# Step decay under a pad with asperity and bulk compliance in series

## 1. Premises and conventions

The coordinate $x$ lies in the mean plane of the wafer. The height $z(x,t)$ of the unloaded wafer surface is measured along the normal to this plane, positive towards the pad. The profile is periodic in $x$, piecewise smooth, and independent of the second lateral coordinate. A bar denotes the average over one period:

$$z(x,t)=\bar z(t)+\zeta(x,t),\qquad \bar\zeta=0 .$$

A sinusoidal component of the relief $\zeta$ has wavenumber $q>0$ and wavelength $\lambda=2\pi/q$. Pressure is positive in compression and stress is positive in tension. A decay rate is the inverse of the time in which an amplitude falls by the factor $e$.

**P1. Removal.** The surface obeys Preston's law locally,

$$\frac{\partial z}{\partial t}=-K_pV\,p(x,t). \tag{1}$$

Here $p$ is the contact pressure, $V$ the sliding speed and $K_p$ the Preston coefficient. The surface is of one material, and $K_p$ and $V$ are constant in space and time.

**P2. Asperity layer.** The asperities form a continuous bed of independent linear springs with stiffness $k_a$ per area, that is, pressure per length. A local compression $\delta\ge 0$ carries the pressure $p=k_a\delta$. The springs carry no tension. Their unloaded tips lie in a plane, and they do not wear.

**P3. Bulk.** The pad behind the asperity layer is a homogeneous, isotropic, linearly elastic half-space with Young's modulus $E_p$ and Poisson's ratio $\nu_p$. The wafer is a second such half-space, with constants $E_w$ and $\nu_w$. Both respond without inertia or viscosity, so the deformation at each instant is the static one for the load at that instant.

**P4. Geometry and traction.** Heights are small compared with the widths of the features. Spring forces and removal act along the normal to the mean plane, and the elastic boundary conditions are applied on flat surfaces. Shear traction is set to zero in the elastic problem.

**P5. Load.** The mean pressure $\bar p=P$ is held constant. The asperities carry the whole load, and the slurry carries none.

**P6. Full contact.** The pressure is positive at every point. Sections 4 and 6 derive conditions on the initial profile under which this holds.

## 2. Compliance of a half-space

Take one half-space with constants $E$ and $\nu$. Let $y\ge 0$ be the depth into it, and load its surface with the pressure modulation $p_q\cos qx$. Nothing depends on the third coordinate, so the state is one of plane strain.

The equilibrium equations are satisfied by an Airy stress function $\phi$, with

$$\sigma_{xx}=\frac{\partial^2\phi}{\partial y^2},\qquad \sigma_{yy}=\frac{\partial^2\phi}{\partial x^2},\qquad \sigma_{xy}=-\frac{\partial^2\phi}{\partial x\,\partial y}.$$

For an isotropic solid without body forces, compatibility of the strains requires $\nabla^4\phi=0$. The trial form $\phi=f(y)\cos qx$ turns this into

$$f''''-2q^2f''+q^4f=0 .$$

The characteristic roots are $+q$ and $-q$, each double. The stress modulation must vanish at depth, which leaves

$$f(y)=(A_0+A_1y)\,e^{-qy}.$$

The two surface conditions fix the two constants.

- Normal stress: $\sigma_{yy}(x,0)=-q^2A_0\cos qx$ must equal $-p_q\cos qx$, so $A_0=p_q/q^2$.
- Shear stress: $\sigma_{xy}(x,0)=qf'(0)\sin qx$ must vanish by P4. Since $f'(0)=A_1-qA_0$, this gives $A_1=qA_0$.

Hence $\phi=(p_q/q^2)(1+qy)\,e^{-qy}\cos qx$, and the stresses are

$$\begin{aligned}
\sigma_{xx}&=-p_q\,(1-qy)\,e^{-qy}\cos qx,\\
\sigma_{yy}&=-p_q\,(1+qy)\,e^{-qy}\cos qx,\\
\sigma_{xy}&=-p_q\,qy\,e^{-qy}\sin qx .
\end{aligned} \tag{2}$$

Depth enters through the product $qy$, so the stressed layer has a thickness of order $1/q$.

Hooke's law in plane strain gives the normal strain

$$\varepsilon_{yy}=\frac{(1-\nu^2)\,\sigma_{yy}-\nu(1+\nu)\,\sigma_{xx}}{E}.$$

The displacement modulation vanishes at infinite depth. The displacement of the surface, counted positive into the body, is therefore $u_s=-\int_0^\infty\varepsilon_{yy}\,dy$. The two integrals needed are

$$\int_0^\infty(1+qy)\,e^{-qy}\,dy=\frac{2}{q},\qquad \int_0^\infty(1-qy)\,e^{-qy}\,dy=0 .$$

The second removes the contribution of $\sigma_{xx}$, and the first gives

$$u_s(x)=\frac{2(1-\nu^2)}{Eq}\,p_q\cos qx. \tag{3}$$

The displacement is in phase with the pressure. At fixed $p_q$ it is proportional to the wavelength, because a strain of order $p_q/E$ acts over a depth of order $1/q$.

Pad and wafer carry the same pressure, and each surface recedes into its own body. Their displacements add to a total $u=u_q\cos qx$, with

$$u_q=\frac{2}{E^*q}\,p_q,\qquad \frac{1}{E^*}=\frac{1-\nu_p^2}{E_p}+\frac{1-\nu_w^2}{E_w}. \tag{4}$$

This defines the contact modulus $E^*$. For a rigid wafer it reduces to $E_p/(1-\nu_p^2)$.

## 3. The two compliances in series

The uniform part $P$ of the pressure displaces each surface uniformly. Absorb this displacement into the position $z_0(t)$ of the plane in which the uncompressed asperity tips would lie.

Without deformation, wafer and pad would overlap by $z-z_0$. In full contact this overlap is taken up by the compression of the springs and by the recession of the two half-spaces:

$$z(x,t)-z_0(t)=\delta(x,t)+u(x,t).$$

Each spring is massless and independent of its neighbours, so it passes the pressure at its tip unchanged to its base. The same $p(x,t)$ thus sets both $\delta$ and $u$. With $\delta=p/k_a$,

$$z-z_0=\frac{p}{k_a}+u. \tag{5}$$

By construction $\bar u=0$. The average of (5) is then $\bar z-z_0=P/k_a$, which fixes $z_0$: the pad follows the mean surface as it is polished away. Subtracting the average leaves

$$\zeta=\frac{p-P}{k_a}+u. \tag{6}$$

Insert one component, $\zeta=a\cos qx$ and $p-P=p_q\cos qx$, and use (4):

$$a=C(q)\,p_q,\qquad C(q)=\frac{1}{k_a}+\frac{2}{E^*q}. \tag{7}$$

The two elements carry a common pressure and their displacements add, so their compliances add. The asperity compliance is independent of $q$, and the bulk compliance is proportional to $1/q$.

## 4. Decay of a sinusoidal relief

Average Preston's law (1) and use P5:

$$\frac{d\bar z}{dt}=-K_pVP .$$

The mean surface recedes at a constant speed, whatever the relief. The mean thickness removed in a time $t$ is

$$\Delta=K_pVPt. \tag{8}$$

Subtracting the average from (1) gives the equation for the relief,

$$\frac{\partial\zeta}{\partial t}=-K_pV\,(p-P). \tag{9}$$

For one component, (7) gives $p_q=a/C(q)$, and (9) becomes

$$\frac{da}{dt}=-\frac{K_pV}{C(q)}\,a .$$

Its solution with initial amplitude $a_0>0$ is

$$\boxed{\;a(t)=a_0\,e^{-\Gamma t},\qquad \Gamma(q)=\frac{K_pV}{\dfrac{1}{k_a}+\dfrac{2}{E^*q}}\;} \tag{10}$$

Equations (4), (6) and (9) are linear and unchanged by a shift along $x$. Sine components therefore decay at the same rate as cosine components, and every Fourier component of a general profile decays independently of the others. The mean pressure does not appear in $\Gamma$.

**Contact condition.** The pressure under the single sinusoid is

$$p=P+\frac{a_0}{C(q)}\,e^{-\Gamma t}\cos qx .$$

It is lowest in the troughs at $t=0$. For this profile P6 is therefore equivalent to $a_0<P\,C(q)$.

**Cost in material.** Eliminate $t$ between (8) and (10):

$$a=a_0\,e^{-\Delta/d},\qquad d(q)=P\,C(q)=\frac{P}{k_a}+\frac{2P}{E^*q}. \tag{11}$$

Reducing an amplitude by a factor $r$ costs the mean thickness $d\ln r$. This cost is independent of $K_p$ and $V$. Lowering $P$ lowers it in proportion and leaves the required time unchanged, as long as P6 holds.

## 5. Crossover, limits and planarisation length

The two compliances in (7) are equal at $q=2k_a/E^*$. Define the corresponding wavelength and a reference rate:

$$\lambda_c=\frac{\pi E^*}{k_a},\qquad \Gamma_\infty=K_pVk_a. \tag{12}$$

The ratio of bulk to asperity compliance is $2k_a/(E^*q)=\lambda/\lambda_c$. Equation (10) becomes

$$\Gamma=\frac{\Gamma_\infty}{1+\lambda/\lambda_c}. \tag{13}$$

The rate falls monotonically with wavelength and equals $\Gamma_\infty/2$ at $\lambda_c$.

**Short waves.** For $\lambda\ll\lambda_c$ the rate saturates:

$$\Gamma\to\Gamma_\infty=K_pVk_a .$$

The springs take up the relief, and neither $E^*$ nor $\lambda$ remains in the rate. By (13), $\Gamma$ exceeds $9/10$ of this limit for $\lambda<\lambda_c/9$.

**Long waves.** Since $\Gamma_\infty\lambda_c=\pi E^*K_pV$, equation (13) can also be written

$$\Gamma=\frac{\Gamma_b}{1+\lambda_c/\lambda},\qquad \Gamma_b=\frac{\pi E^*K_pV}{\lambda}. \tag{14}$$

For $\lambda\gg\lambda_c$ the rate tends to $\Gamma_b$, which falls as $1/\lambda$ and does not contain $k_a$. It exceeds $9/10$ of $\Gamma_b$ for $\lambda>9\lambda_c$. At every wavelength the two limiting decay times add: $1/\Gamma=1/\Gamma_\infty+1/\Gamma_b$.

**Division of the relief.** By (4) and (7), the fraction of the amplitude taken up by the bulk is

$$g=\frac{u_q}{a}=\frac{\lambda}{\lambda+\lambda_c}. \tag{15}$$

The springs take up the rest, and $\Gamma=\Gamma_\infty(1-g)$. Logarithmic differentiation of (10) gives

$$\frac{\partial\ln\Gamma}{\partial\ln E^*}=g,\qquad \frac{\partial\ln\Gamma}{\partial\ln k_a}=1-g .$$

Because $g$ increases with $\lambda$, softening the bulk slows a long wave by a larger factor than a short one.

**Planarisation length.** Introduce the reduced time

$$\theta=\Gamma_\infty t=\frac{k_a\Delta}{P}.$$

Define the planarisation length $\lambda_{\rm pl}$ as the longest wavelength whose amplitude has fallen by at least the factor $e$. The condition $\Gamma t\ge 1$ reads $1+\lambda/\lambda_c\le\theta$. For $\theta>1$ this gives

$$\lambda_{\rm pl}=\lambda_c\,(\theta-1)=\frac{\pi E^*\Delta}{P}-\lambda_c. \tag{16}$$

No wavelength meets the condition until the mean removal exceeds $P/k_a$, the mean compression of the springs. Beyond that point $\lambda_{\rm pl}$ grows linearly with the thickness removed.

## 6. General profile and persistence of contact

Put $\ell=E^*/(2k_a)=\lambda_c/(2\pi)$. Then (15) reads

$$g(q)=\frac{1}{1+\ell q}=\int_0^\infty e^{-s}\,e^{-s\ell q}\,ds .$$

For any $c>0$, the factor $e^{-cq}$ is the Fourier transform of a Lorentzian of unit area:

$$e^{-cq}=\int_{-\infty}^{\infty}\frac{c}{\pi(x^2+c^2)}\cos qx\,dx .$$

Set $c=s\ell$ and apply the convolution theorem. The relation $u_q=g\,a$ becomes

$$u=G*\zeta,\qquad G(x)=\frac1\pi\int_0^\infty e^{-s}\,\frac{s\ell}{x^2+s^2\ell^2}\,ds, \tag{17}$$

where $(G*\zeta)(x)=\int G(x-x')\,\zeta(x')\,dx'$ over the whole line.

The kernel is a mixture of unit-area Lorentzians with positive weights $e^{-s}$ of total weight 1. It is therefore even, positive and of unit area. The bulk displacement is thus a weighted average of the relief, with lateral scale $\ell$. For $|x|\gg\ell$ the denominator in (17) tends to $x^2$, and $G\simeq\ell/(\pi x^2)$.

Equations (6) and (9) now take the form

$$p=P+k_a\,(\zeta-G*\zeta),\qquad \frac{\partial\zeta}{\partial\theta}=-\zeta+G*\zeta. \tag{18}$$

A point is polished faster than the mean surface when it stands above the weighted average of its surroundings.

To solve (18), expand the decay factor of each component:

$$e^{-\Gamma t}=e^{-\theta}e^{\theta g}=e^{-\theta}\sum_{m=0}^\infty\frac{\theta^m}{m!}\,g^m .$$

Each factor $g$ is one convolution with $G$. Let $\zeta_0$ be the initial relief and $\zeta_m=G*\zeta_{m-1}$. Then

$$\zeta(x,t)=e^{-\theta}\sum_{m=0}^\infty\frac{\theta^m}{m!}\,\zeta_m(x). \tag{19}$$

**Contact persists.** Each $\zeta_m$ is a weighted average of $\zeta_0$. The coefficients in (19) are positive and sum to 1. Hence both $\zeta$ and $G*\zeta$ stay between the lowest and highest values of $\zeta_0$. If $H_0$ is the initial peak-to-valley height, then $|\zeta-G*\zeta|\le H_0$, and (18) gives $p\ge P-k_aH_0$. A sufficient condition for P6 at all times is therefore

$$k_aH_0<P. \tag{20}$$

**Sharp edges decay at the saturated rate.** The convolution of an integrable kernel with a bounded function is continuous. Every $\zeta_m$ with $m\ge1$ is therefore continuous, and so is their uniformly convergent sum in (19). A jump in the profile is carried by the term $m=0$ alone. A jump of initial height $J_0$ stays in place and has the height

$$J(t)=J_0\,e^{-\theta}, \tag{21}$$

whatever the values of $E^*$ and of the feature width.

## 7. Periodic recesses

Take recesses of width $w$ and depth $h_0$, separated by plateaus of the same width. The period is $\Lambda=2w$. Centre a plateau at $x=0$ and a recess at $x=w$, so that $\zeta_0=h_0/2$ for $|x|<w/2$ and $\zeta_0=-h_0/2$ in the rest of the period.

The profile is even. Its cosine coefficients at $q_n=n\pi/w$ are

$$a_n=\frac{2}{w}\int_0^w\zeta_0\cos q_nx\,dx=\frac{2h_0}{n\pi}\sin\frac{n\pi}{2}.$$

The even harmonics vanish. Harmonic $n$ has wavelength $\Lambda/n$, so (13) gives

$$\Gamma_n=\Gamma_\infty\left(1-\frac{b}{n+b}\right),\qquad b=\frac{\Lambda}{\lambda_c}.$$

With $n=2j+1$ in this and the following sums, the relief is

$$\zeta(x,t)=\frac{2h_0}{\pi}\sum_{j=0}^\infty\frac{(-1)^j}{n}\,e^{-\Gamma_nt}\cos q_nx. \tag{22}$$

Define the step height between the centres, $h=\zeta(0,t)-\zeta(w,t)$. Since $\cos q_nw=-1$ for odd $n$,

$$h(t)=\frac{4h_0}{\pi}\sum_{j=0}^\infty\frac{(-1)^j}{n}\,e^{-\Gamma_nt}.$$

Take out the factor $e^{-\theta}$, then add and subtract Leibniz's series $(4/\pi)\sum_j(-1)^j/n=1$:

$$h=h_0\,e^{-\theta}\,(1+S),\qquad S=\frac4\pi\sum_{j=0}^\infty\frac{(-1)^j}{n}\left[\exp\!\left(\frac{\theta b}{n+b}\right)-1\right]. \tag{23}$$

For $\theta>0$ the terms of $S$ alternate in sign and decrease monotonically in size to zero. The sum thus lies between zero and its first term:

$$0<S<\frac4\pi\left[\exp\!\left(\frac{\theta b}{1+b}\right)-1\right]. \tag{24}$$

At fixed $\theta$, the bound forces $S\to0$ as $b\to0$. The profile then stays rectangular, and the step follows the single exponential $h_0e^{-\theta}$.

For $b>0$ the centre step exceeds the edge jump $J=h_0e^{-\theta}$. The profile (22) is even and changes sign under a shift by $w$, so the two sides of an edge lie at $\pm J/2$. The centres lie at $\pm h/2$. The centre of each recess therefore lies below the rim of its own floor by the sag

$$D=\frac{h-J}{2}=\frac{h_0}{2}\,e^{-\theta}S. \tag{25}$$

The centre of each plateau stands above its edges by the same amount. The bulk compliance thus turns an initially flat floor into a dished one, although the whole surface has one Preston coefficient.

## 8. Illustration: soft finishing pad on 20 µm copper recesses

**Pattern and process.** A copper surface carries recesses of width $w$ = 20 µm and depth $h_0$ = 40 nm, with period $\Lambda$ = 40 µm. A sinusoidal waviness of wavelength 1 mm and amplitude 10 nm is superposed on them. The surface is polished for 120 s at $P$ = 10 kPa and $V$ = 1 m/s, and it remains copper throughout.

**Model parameters.** The following values are assumed, and the results below are those of this model:

- pad bulk: $E_p$ = 3 MPa and $\nu_p$ = 0.4;
- asperity layer: $k_a$ = 100 kPa/µm;
- Preston coefficient: $K_p$ = 2 × 10⁻¹³ Pa⁻¹.

The model wafer is an isotropic half-space whose moduli are the Voigt averages of the cubic constants of copper. The compiled room-temperature values (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. The averaged bulk and shear moduli, and the constants that follow from them, are

$$B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E_w=\frac{9B\mu}{3B+\mu},\qquad \nu_w=\frac{3B-2\mu}{2(3B+\mu)}.$$

They give $E_w$ = 145 GPa and $\nu_w$ = 0.323. By (4), $E^*$ = 3.57 MPa. The wafer supplies a fraction 2.2 × 10⁻⁵ of $1/E^*$, and the pad supplies the rest.

**Contact.** The peak-to-valley height is at most the recess depth plus twice the waviness amplitude, 60 nm. This is below $P/k_a$ = 100 nm, so (20) is met. The pressure stays at or above 4.0 kPa everywhere and at all times, and the two patterns decay independently.

**Scales.** Equation (12) gives $\lambda_c$ = 112 µm and $1/\Gamma_\infty$ = 50 s. The averaging length is $\ell$ = 17.9 µm. The polish removes a mean thickness $\Delta$ = 240 nm, which corresponds to $\theta$ = 2.40.

**Components.** Equations (10), (11) and (15) give:

| Component | $\lambda$ (µm) | Bulk fraction $g$ | $1/\Gamma$ (s) | $d$ (nm) | Final $a/a_0$ |
|---|---|---|---|---|---|
| Third harmonic of the recesses | 13.3 | 0.106 | 55.9 | 112 | 0.117 |
| Fundamental of the recesses | 40 | 0.263 | 67.8 | 136 | 0.170 |
| A wave at the crossover | 112 | 0.500 | 100 | 200 | 0.301 |
| Waviness | 1000 | 0.899 | 496 | 991 | 0.785 |

The fundamental of the recesses lies below the crossover and decays at 0.737 of the saturated rate. The waviness lies above the crossover and decays at 0.899 of the long-wave rate $\Gamma_b$.

The decay rate $\Gamma$ of (13) is plotted against wavelength for $E^*$ = 3.57 MPa, $k_a$ = 100 kPa/µm and $1/\Gamma_\infty$ = 50 s, with the four components of the table as points. It lies below both limits, approaching the constant $\Gamma_\infty$ for short waves and $\Gamma_b\propto1/\lambda$ for long ones. The two limits cross at $\lambda_c$ = 112 µm, where the full rate is half of either.

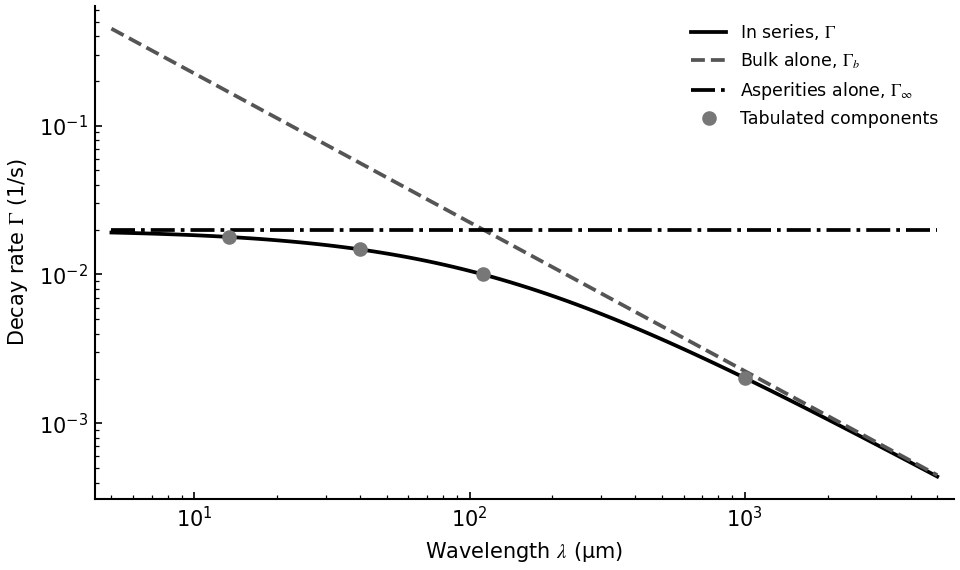

**Step height.** With $b$ = 0.357, the series in (23) sums to $S$ = 1.03, below the bound 1.12 from (24). The step between the centres falls from 40 nm to $h$ = 7.35 nm. The edge jump (21) falls to $J$ = 3.63 nm, and the floor of each recess acquires a sag $D$ = 1.86 nm by (25).

**Planarisation length.** Equation (16) gives $\lambda_{\rm pl}$ = 157 µm, which lies between the period of the recesses and the wavelength of the waviness. The polish removes 82 % of the recess step and 22 % of the waviness amplitude, which ends at 7.85 nm.